# Why do translations stop commuting in a uniform magnetic field, and why must the flux be commensurate?

A uniform magnetic field looks the same everywhere, but its vector potential does not, so ordinary translations need not commute with the Hamiltonian. What replaces them? I would like to see how the replacement leads to the degeneracy of a Landau level, to integer flux through a torus, and to the enlarged unit cell at rational flux. What fields and state counts does this give for graphene on hexagonal boron nitride with a 14 nm moiré period?

## Answer

The replacement is a translation combined with a position-dependent phase. Two such operations commute up to a phase set by the flux through the parallelogram they span, and all three results follow from that phase.

### 1. Premises

Use SI units. A single particle of charge $q$ moves in the $xy$ plane in a static uniform field $\mathbf B=\nabla\times\mathbf A=B\hat{\mathbf z}$ with $B>0$. Define

$$\Phi_0=\frac{h}{|q|},\qquad \eta=\operatorname{sign}q,\qquad \beta=\frac{qB}{\hbar}=2\pi\eta\,\frac{B}{\Phi_0},$$

and write $\mathbf a\wedge\mathbf b=a_xb_y-a_yb_x$ for the signed area spanned by two vectors.

The kinetic momentum is $\boldsymbol\Pi=-i\hbar\nabla-q\mathbf A$. Its commutators are

$$[r_i,\Pi_j]=i\hbar\delta_{ij},\qquad [\Pi_x,\Pi_y]=i\hbar q(\partial_xA_y-\partial_yA_x)=i\hbar qB. \tag{1}$$

The Hamiltonian is

$$H=H_0(\boldsymbol\Pi)+V(\mathbf r),$$

where $H_0$ is either $\boldsymbol\Pi^2/2m$ or the Dirac form $v(\sigma_x\Pi_x+\sigma_y\Pi_y)$, with mass $m$, velocity $v$ and Pauli matrices $\sigma_i$. The potential $V$ is bounded and Hermitian, may be a matrix in the Dirac case, and is either zero or periodic on a lattice. All state counts refer to one copy of $H$, that is, to one spin and one valley.

### 2. The generator of translations

We need a generator that shifts $\mathbf r$ and leaves $\boldsymbol\Pi$ unchanged. By (1), $\boldsymbol\Pi$ shifts $\mathbf r$, but its components do not commute with each other. A term linear in $\mathbf r$ cancels that commutator:

$$\mathbf K=\boldsymbol\Pi+q\,\mathbf B\times\mathbf r,\qquad K_x=\Pi_x-qBy,\qquad K_y=\Pi_y+qBx.$$

Indeed,

$$[K_x,\Pi_y]=i\hbar qB-qB[y,\Pi_y]=0,\qquad [K_y,\Pi_x]=-i\hbar qB+qB[x,\Pi_x]=0,$$

while $[K_x,\Pi_x]$ and $[K_y,\Pi_y]$ vanish term by term. Since $K_x$ commutes with $\Pi_y$,

$$[K_x,K_y]=qB[K_x,x]=-i\hbar qB. \tag{2}$$

Define the unitary **magnetic translation**

$$T(\mathbf a)=\exp(-i\,\mathbf a\cdot\mathbf K/\hbar).$$

It commutes with $\boldsymbol\Pi$, and $[r_i,K_j]=i\hbar\delta_{ij}$ gives $T(\mathbf a)\,\mathbf r\,T(\mathbf a)^\dagger=\mathbf r-\mathbf a$. Therefore

$$T(\mathbf a)\,H\,T(\mathbf a)^\dagger=H_0(\boldsymbol\Pi)+V(\mathbf r-\mathbf a). \tag{3}$$

For $V=0$, every $T(\mathbf a)$ commutes with $H$. For periodic $V$, the translations by lattice vectors do.

Under a gauge change $\mathbf A\to\mathbf A+\nabla\Lambda$, the operators $\boldsymbol\Pi$, $\mathbf K$, $T$ and $H$ are all conjugated by the same unitary $e^{iq\Lambda/\hbar}$. Their algebra and their spectra are thus independent of the gauge.

### 3. The algebra

Put $X=-i\,\mathbf a\cdot\mathbf K/\hbar$ and $Y=-i\,\mathbf b\cdot\mathbf K/\hbar$. From (2),

$$[X,Y]=-\frac{\mathbf a\wedge\mathbf b}{\hbar^2}\,[K_x,K_y]=i\beta\,\mathbf a\wedge\mathbf b.$$

This commutator is a number, so the Baker–Campbell–Hausdorff formula reduces to $e^Xe^Y=e^{[X,Y]/2}e^{X+Y}$:

$$T(\mathbf a)T(\mathbf b)=e^{i\beta\,\mathbf a\wedge\mathbf b/2}\,T(\mathbf a+\mathbf b). \tag{4}$$

Exchanging $\mathbf a$ and $\mathbf b$ reverses the sign of the exponent. Comparing the two orders gives

$$\boxed{T(\mathbf a)T(\mathbf b)=\exp\!\left[\frac{iq}{\hbar}\,\mathbf B\cdot(\mathbf a\times\mathbf b)\right]T(\mathbf b)T(\mathbf a).} \tag{5}$$

The phase is $2\pi\eta$ times the signed flux through the parallelogram in units of $\Phi_0$. **Two magnetic translations commute if and only if they span an integer number of flux quanta.**

To see how $T$ acts on a wave function, choose the Landau gauge $\mathbf A=(0,Bx)$. Then $K_x=-i\hbar\partial_x-qBy$ and $K_y=-i\hbar\partial_y$. A translation along $y$ is a plain shift. The two terms of $K_x$ commute, so a translation along $x$ is a shift times $e^{i\beta a_xy}$. Combining the two with (4),

$$[T(\mathbf a)\psi](\mathbf r)=e^{i\beta a_x(y-a_y/2)}\,\psi(\mathbf r-\mathbf a). \tag{6}$$

### 4. A torus needs integer flux

Form a torus by identifying points that differ by $\mathbf L_1$ or $\mathbf L_2$, with area $S=\mathbf L_1\wedge\mathbf L_2>0$ and with $V$ periodic under both vectors. At identified points the wave function must agree up to a phase, and $\boldsymbol\Pi$ must respect this identification.

The boundary condition therefore involves a shift times a phase function, and this product must commute with $\boldsymbol\Pi$. It differs from $T(\mathbf L_j)$ by a phase function that itself commutes with $\boldsymbol\Pi$, has zero gradient, and so is constant. The conditions are thus

$$T(\mathbf L_j)\psi=e^{-i\theta_j}\psi,\qquad j=1,2, \tag{7}$$

with real constants $\theta_j$. Applying the two translations in either order multiplies $\psi$ by the same number $e^{-i(\theta_1+\theta_2)}$. By (5), the two orders differ by $e^{i\beta S}$. A nonzero $\psi$ requires $e^{i\beta S}=1$, or

$$\boxed{N_\phi=\frac{BS}{\Phi_0}\ \text{is an integer.}} \tag{8}$$

The next step constructs the states, which shows that (8) is also sufficient.

### 5. The number of states in a Landau level

Set $V=0$. Choose the axes so that $\mathbf L_2=(0,L_y)$ and $\mathbf L_1=(L_x,d)$ with $L_x,L_y>0$, giving $S=L_xL_y$, and use the Landau gauge. On functions proportional to $e^{iky}$,

$$\Pi_x=-i\hbar\partial_x,\qquad \Pi_y=-qB\,(x-k/\beta).$$

Hence $\boldsymbol\Pi^2$ is a harmonic oscillator centred at $x=k/\beta$. In the Dirac case, (1) gives $H_0^2=v^2(\boldsymbol\Pi^2-\hbar qB\sigma_z)$, which is a pair of such oscillators. In both cases the spectrum is discrete, and the eigenfunctions are

$$\psi_k=e^{iky}\,\varphi(x-k/\beta),$$

with $\varphi$ normalisable. The energy is independent of $k$, because changing $k$ just moves the centre. A Landau level is the family built on one eigenfunction $\varphi$.

The condition (7) along $\mathbf L_2$ selects $k_n=(\theta_2+2\pi n)/L_y$ with integer $n$. For the other direction, (6) gives

$$T(\mathbf L_1)\psi_k=e^{-id(k+\beta L_x/2)}\,\psi_{k+\beta L_x}.$$

By (8), $\beta L_x=2\pi\eta N_\phi/L_y$, so this operation sends $n$ to $n+\eta N_\phi$. For a superposition $\sum_nc_n\psi_{k_n}$, the condition along $\mathbf L_1$ then fixes $c_{n+\eta N_\phi}$ as a phase times $c_n$. The coefficients $c_0,\dots,c_{N_\phi-1}$ are free and determine all the others.

Each of the resulting $N_\phi$ states is normalisable on the torus, because the integrals of the shifted copies of $|\varphi|^2$ over one period add up to the integral over the whole line. Each Landau level therefore holds $N_\phi$ states, and its number of states per area is

$$\boxed{n_{\rm LL}=\frac{N_\phi}{S}=\frac{B}{\Phi_0}.} \tag{9}$$

### 6. A lattice at rational flux

Now let $V$ have primitive vectors $\mathbf a_1,\mathbf a_2$ and cell area $\Omega=\mathbf a_1\wedge\mathbf a_2>0$. Suppose that

$$\frac{B\Omega}{\Phi_0}=\frac ps,$$

with $p$ and $s$ coprime positive integers. The operators $T_j=T(\mathbf a_j)$ commute with $H$ by (3), and (5) becomes

$$T_1T_2=e^{2\pi i\eta p/s}\,T_2T_1. \tag{10}$$

**The enlarged cell.** Two independent lattice vectors span a whole number $M$ of cells, and their translations commute when $Mp/s$ is an integer. Since $p$ and $s$ are coprime, the smallest such $M$ is $s$. The vectors $s\mathbf a_1$ and $\mathbf a_2$ span one such *magnetic cell*, which carries $p$ flux quanta. At irrational flux per cell, no $M$ satisfies the condition.

The commuting operators $H$, $T_1^s$ and $T_2$ can be diagonalised together:

$$T_1^s\psi=e^{-i\kappa_1}\psi,\qquad T_2\psi=e^{-i\kappa_2}\psi. \tag{11}$$

The angles $\kappa_1,\kappa_2$, taken modulo $2\pi$, form the magnetic Brillouin zone. The conditions (11) are those of (7) for a torus the size of the magnetic cell. Its spectrum is discrete for $V=0$ by section 5, and it stays discrete when the bounded $V$ is added. The eigenvalues $E_\nu(\kappa_1,\kappa_2)$, numbered in order of energy, are the subbands.

**The degeneracy.** Let $\psi$ be an eigenstate of $H$ obeying (11). The state $T_1\psi$ has the same energy and the same $\kappa_1$, because $T_1$ commutes with $H$ and $T_1^s$. By (10),

$$T_2(T_1\psi)=e^{-2\pi i\eta p/s}\,T_1T_2\psi=e^{-i(\kappa_2+2\pi\eta p/s)}\,T_1\psi.$$

Because $p$ and $s$ are coprime, the numbers $jp$ with $j=0,\dots,s-1$ run through all residues modulo $s$. The states $\psi,T_1\psi,\dots,T_1^{s-1}\psi$ thus have $s$ different eigenvalues of the unitary $T_2$ and are orthogonal. They share one energy, so

$$\boxed{E_\nu(\kappa_1,\kappa_2+2\pi/s)=E_\nu(\kappa_1,\kappa_2).} \tag{12}$$

Each subband is $s$-fold degenerate in this sense: it repeats $s$ times across the magnetic Brillouin zone, whatever the strength of $V$.

**States per subband.** Take a torus with $\mathbf L_j=N_j\mathbf a_j$ and $\theta_j=0$. Let both $N_j$ be multiples of $s$, so that $T_1$ and $T_2$ commute with both boundary translations. Then (7) and (11) allow $N_1/s$ values of $\kappa_1$ and $N_2$ values of $\kappa_2$. A subband holds $N_1N_2/s$ states, one per magnetic cell, or per area

$$n_{\rm sub}=\frac{1}{s\Omega}=\frac{n_{\rm LL}}{p}. \tag{13}$$

**Subbands per Landau level.** For $V=0$, section 5 applied to the magnetic cell gives $p$ states per Landau level at each $(\kappa_1,\kappa_2)$. A bounded Hermitian perturbation moves each eigenvalue by at most its norm. If $\lVert V\rVert$ is less than half the distance to the nearest other Landau level, these $p$ eigenvalues stay apart from the rest. The level then becomes a group of $p$ subbands, in agreement with (13).

### 7. Numbers for a 14 nm moiré lattice

Model graphene on hexagonal boron nitride by the Dirac form of $H_0$ with $q=-e$, and assume that $V$ is periodic on a triangular lattice with period $\lambda$ = 14 nm. The following values belong to this model and depend on neither $v$ nor the shape of $V$.

The cell area is $\Omega=\tfrac{\sqrt3}{2}\lambda^2$ = 170 nm², and $\Phi_0=h/e$ = 4.136 × 10⁻¹⁵ Wb. One flux quantum per cell requires $B_1=\Phi_0/\Omega$ = 24.4 T.

Choose $p/s=2/5$ and a torus of 30 × 30 moiré cells.

| Quantity | Formula | Value |
|---|---|---|
| Field | $B=(p/s)B_1$ | 9.75 T |
| Phase in (10) | $\beta\Omega$ | -144° |
| Magnetic cell area | $s\Omega$ | 849 nm² |
| States per area in a Landau level | $B/\Phi_0$ | 2.36 × 10¹¹ cm⁻² |
| States per area in a subband | $1/(s\Omega)$ | 1.18 × 10¹¹ cm⁻² |
| Flux quanta through the torus | $N_1N_2\,B\Omega/\Phi_0$ | 360 |
| States per subband on the torus | $N_1N_2/s$ | 180 |

At this field the magnetic cell contains five moiré cells. A Landau level that meets the bound on $\lVert V\rVert$ distributes its 360 states over two subbands of 180 states each, and each subband consists of 36 sets of five states with equal energy.

Equation (13) divides the states of a Landau level among $p$ subbands, and the plot shows this for $\lambda$ = 14 nm, with a point for the states per area of one subband at each flux $p/s\le1$ with $s\le5$. The Landau-level count $n_{\rm LL}$ grows linearly with $B$, whereas the subband count $1/(s\Omega)$ is set by the denominator and jumps from one fraction to the next. Each point lies on the line $n_{\rm LL}/p$, so at the marked field of 9.75 T a subband holds half the states of a Landau level.

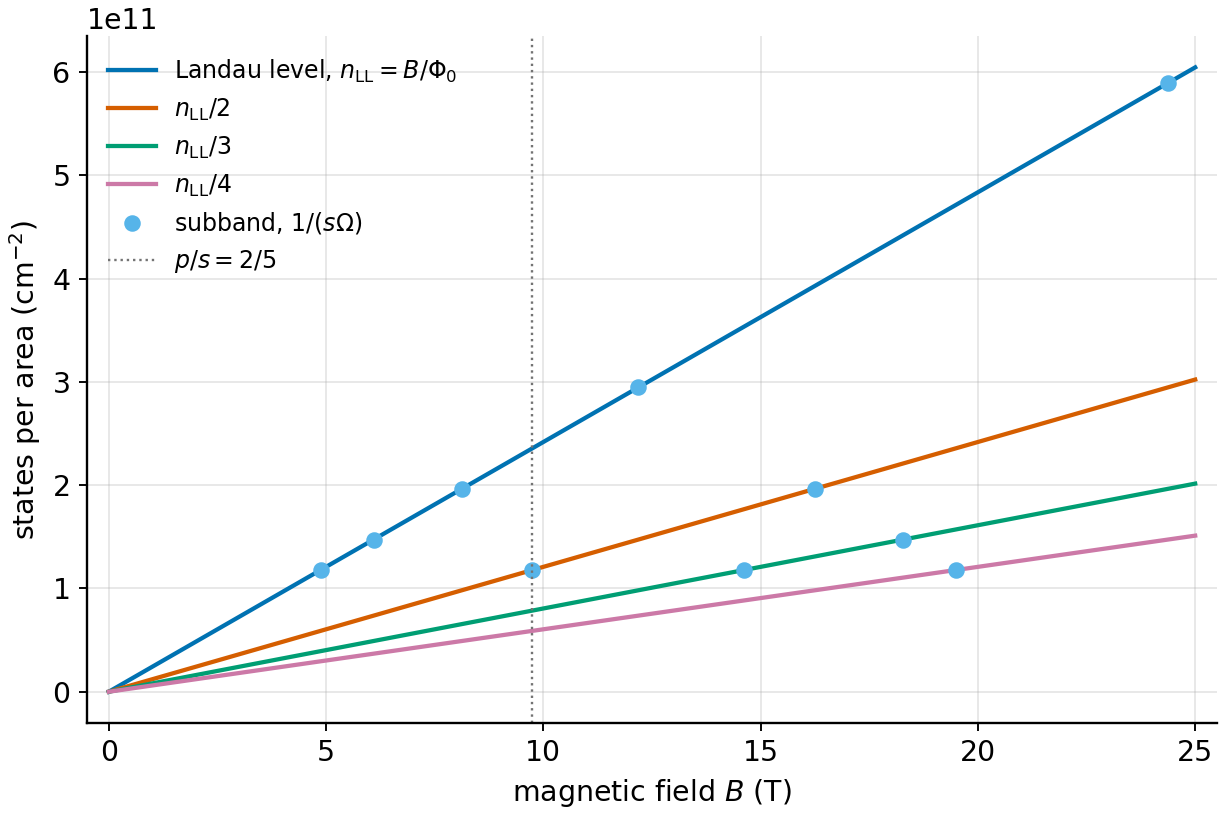

